At half-pitch h = k₁λ/NA the paraxial depth of focus is

D₀ = k₂nλ/NA² = (k₂/k₁²)·nh²/λ.   (1)

Here λ is the vacuum wavelength, n the refractive index of the medium in which the image forms, θ the half-angle of the cone of rays in that medium, and NA = n sin θ. The factors k₁ and k₂ are pure numbers. At fixed h, k₁ and k₂, the depth grows as the wavelength in the medium, λ/n, is shortened. Equation (1) rests on the assumption that sin θ is small compared with 1.

▸ Beside “fixed h, k₁ and k₂”: what stays the same

Take monochromatic scalar waves, aberration-free optics and a homogeneous, lossless image medium. Let z be the distance from best focus along the axis and x the coordinate across the lines. The field is a sum of plane waves exp[i(ux + wz)], for which the Helmholtz equation gives

w(u) = √(k² − u²),   k = 2πn/λ.   (2)

The pupil passes transverse wavenumbers |u| ≤ U, where U = k sin θ = 2πNA/λ = 2πk₁/h. Fixing h and k₁ therefore fixes U. The systems being compared use the same band of transverse wavenumbers, with NA lowered in proportion to λ, and they differ in k. The parameter assumed to be small is

s = sin θ = U/k = k₁λ/(nh).   (3)

We require s < 1, so that every transmitted wave propagates.

▸ Beside “k₂”: what the depth measures

Two waves with transverse wavenumbers a and b, where 0 ≤ a < b ≤ U, acquire a phase difference [w(a) − w(b)]z away from focus. Define their depth of focus as the full length of the interval of z over which this difference stays within ±φ₀. Write φ₀ = πk₂/2, so that k₂ = 1 allows a quarter wave on either side of focus. Since w(a)² − w(b)² = b² − a², the depth is

D(a, b) = 2φ₀/[w(a) − w(b)] = πk₂[w(a) + w(b)]/(b² − a²).   (4)

No expansion has been made so far. The largest phase difference in the pupil arises between the axial wave and the edge wave, and we call their depth the pupil depth, D = D(0, U).

▸ Beside “paraxial”: where the assumption enters

The paraxial step replaces the square root in (2) by the parabola k − u²/(2k). The difference w(a) − w(b) then becomes (b² − a²)/(2k), which amounts to setting w(a) + w(b) = 2k in the last form of (4). For the axial and edge waves this gives

D₀ = 2πk₂k/U²,

and inserting k and U returns (1). The gain from a shorter wavelength is now explicit: the same transverse wavenumbers dephase more slowly along z when k is larger. The relation h = k₁λ/NA concerns transverse wavenumbers and is untouched by the expansion.

▸ Beside “=”: the first correction

Keep the square root. Then w(0) = k and w(U) = k cos θ, and (4) gives

D = D₀(1 + cos θ)/2 = D₀(1 − s²/4 − s⁴/16 − …),   (5)

where the series follows from cos θ = √(1 − s²). By (1) and (3), D₀s² = k₂λ/n. The depth with the first correction included is therefore

D₁ = D₀(1 − s²/4) = D₀ − k₂λ/(4n).   (6)

The first correction removes a fixed length, k₂ times a quarter of the wavelength in the medium, whatever the values of h and k₁. Shortening λ/n reduces this length while it increases D₀, so the relative correction falls as (λ/n)².

▸ Beside “…”: what the first correction leaves out

Putting s² = 1 − cos²θ into (5) and (6) gives the remainder and the whole loss in closed form:

D₁ − D = D₀(1 − cos θ)²/4,
D₀ − D = k₂λ/[2n(1 + cos θ)].   (7)

Hence D < D₁ < D₀ for 0 < s < 1, and the whole loss lies between k₂λ/(4n) and k₂λ/(2n). Dividing the first correction by the whole loss shows that it accounts for the fraction (1 + cos θ)/2. This fraction tends to 1 at small aperture and to 1/2 as the edge ray approaches grazing incidence.

▸ Beside “small compared with 1”: the size of the correction

For a model immersion system at 193 nm, assume h = 38 nm, n = 1.44, NA = 1.35 and k₂ = 1. Then k₁ = 0.266. A system at 13.5 nm that images in vacuum, n = 1, with the same h, k₁ and k₂ has NA = 0.0944. Equations (1), (3), (5) and (6) give the following values for the two models.

At 193 nm: s = 0.9375, D₀ = 152.5 nm, D₁ = 119.0 nm, D = 102.8 nm.

At 13.5 nm: s = 0.0944, D₀ = 1514.0 nm, D₁ = 1510.6 nm, D = 1510.6 nm.

In immersion the first correction is 33.5 nm, or 22.0% of D₀, and the whole loss is 32.6% of D₀. The first correction thus supplies 67.4% of the loss and leaves 16.2 nm to the higher terms. At 13.5 nm the first correction is 3.375 nm, or 0.223% of D₀, and the remainder is 0.0076 nm.

The paraxial gain in depth is the ratio of the two wavelengths in their media, 9.93. The first correction raises it to 12.7, and the unexpanded formula (5) gives 14.7. The paraxial formula understates the gain because it overstates the depth of the immersion system by the larger factor.

The paraxial depth D₀ and the corrected depth D₁ are compared with the unexpanded depth D in the plot, as functions of λ/n at fixed h = 38 nm, k₁ = 0.266 and k₂ = 1. On the logarithmic axes D₀ is a straight line of slope −1, and the three curves cannot be told apart at the vacuum system's 13.5 nm. They separate, with D < D₁ < D₀, as λ/n approaches h/k₁ = 143 nm, where s = 1; the immersion system, at λ/n = 134 nm, lies close to this limit.

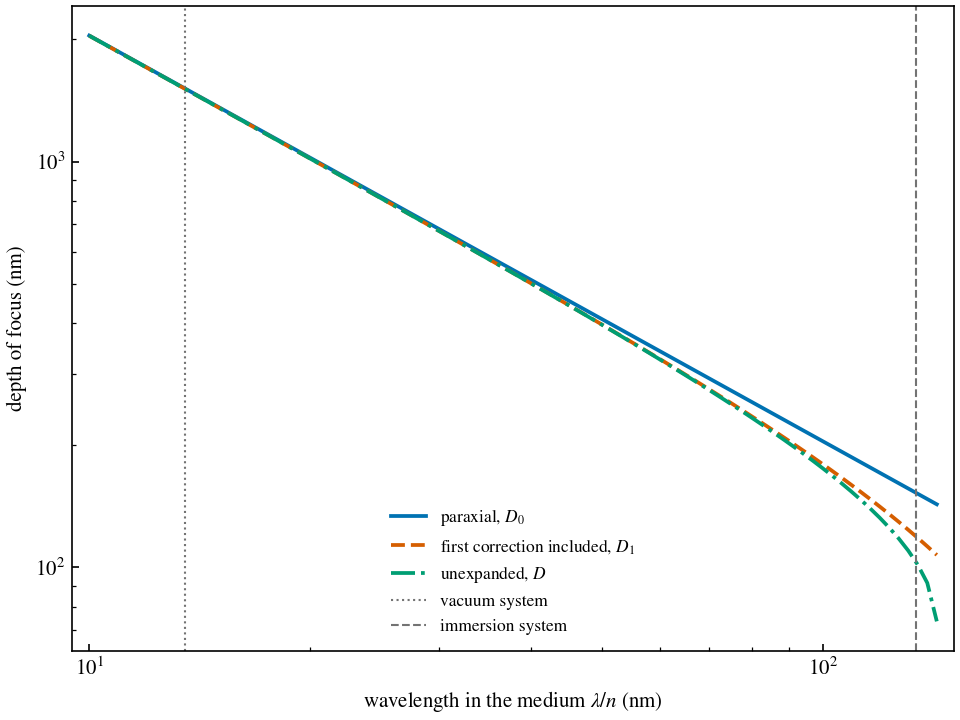

▸ Beside “half-pitch”: the correction for dense lines

The size of the correction depends on the pair of waves to which the phase limit is applied. For periodic lines of pitch 2h, lit from directions in the xz plane, the diffraction orders are spaced in u by 2q = π/h. The value of k₁ above lies between 1/4 and 1/2, which means q < U < 2q. The pupil then passes at most two orders for each direction of illumination. An axial wave has no partner, since its neighbours at ±2q fall outside the pupil.

Write a transmitted pair as u = δ − q and u = δ + q, where δ is set by the direction of illumination and |δ| ≤ U − q. Apart from a constant phase, their interference term varies as

cos{2qx − [w(q − δ) − w(q + δ)]z}.

For δ = 0 the fringes do not move with z. For other δ they slide sideways. The square bracket is odd in δ and has the positive derivative (q − δ)/w(q − δ) + (q + δ)/w(q + δ), so the slide is fastest at the largest |δ|.

Let mutually incoherent directions of illumination fill the allowed range of δ, and limit the phase shift of each fringe pattern to ±φ₀. The limiting pair has a = 2q − U and b = U, so b² − a² = 4π²(k₁ − 1/4)/h². Equation (4) gives the depth G for these lines, with paraxial value G₀:

G₀ = [k₂/(k₁ − 1/4)]·nh²/λ,
G = G₀(cos θ + cos θ′)/2 = G₀[1 − (s² + s′²)/4 − …].   (8)

Here s′ = sin θ′ = a/k = (1/2 − k₁)λ/(nh). The paraxial depth scales as nh²/λ, as in (1), but both waves are now inclined, and each contributes a correction.

In the immersion model s′ = 0.826. The first correction is 39.0% of G₀ and the whole loss is 54.4%, which takes the depth from 682 nm to 311 nm. At 13.5 nm the loss is 0.397%, from 6768 nm to 6742 nm. The gain for these lines is 21.7, against the same paraxial value of 9.93.

▸ Beside “the depth grows”: what holds without the assumption

For any fixed pair a < b ≤ U, both w(a) and w(b) in (4) increase with k. The depth therefore increases as λ/n is shortened, throughout the range s < 1 and under the scalar, aberration-free and lossless premises above. Its ratio to the paraxial depth is

[√(1 − a²/k²) + √(1 − b²/k²)]/2,

which also increases with k and tends to 1. At fixed h, k₁ and k₂, the ratio of the wavelengths in the two media is consequently a lower bound on the gain in depth of focus.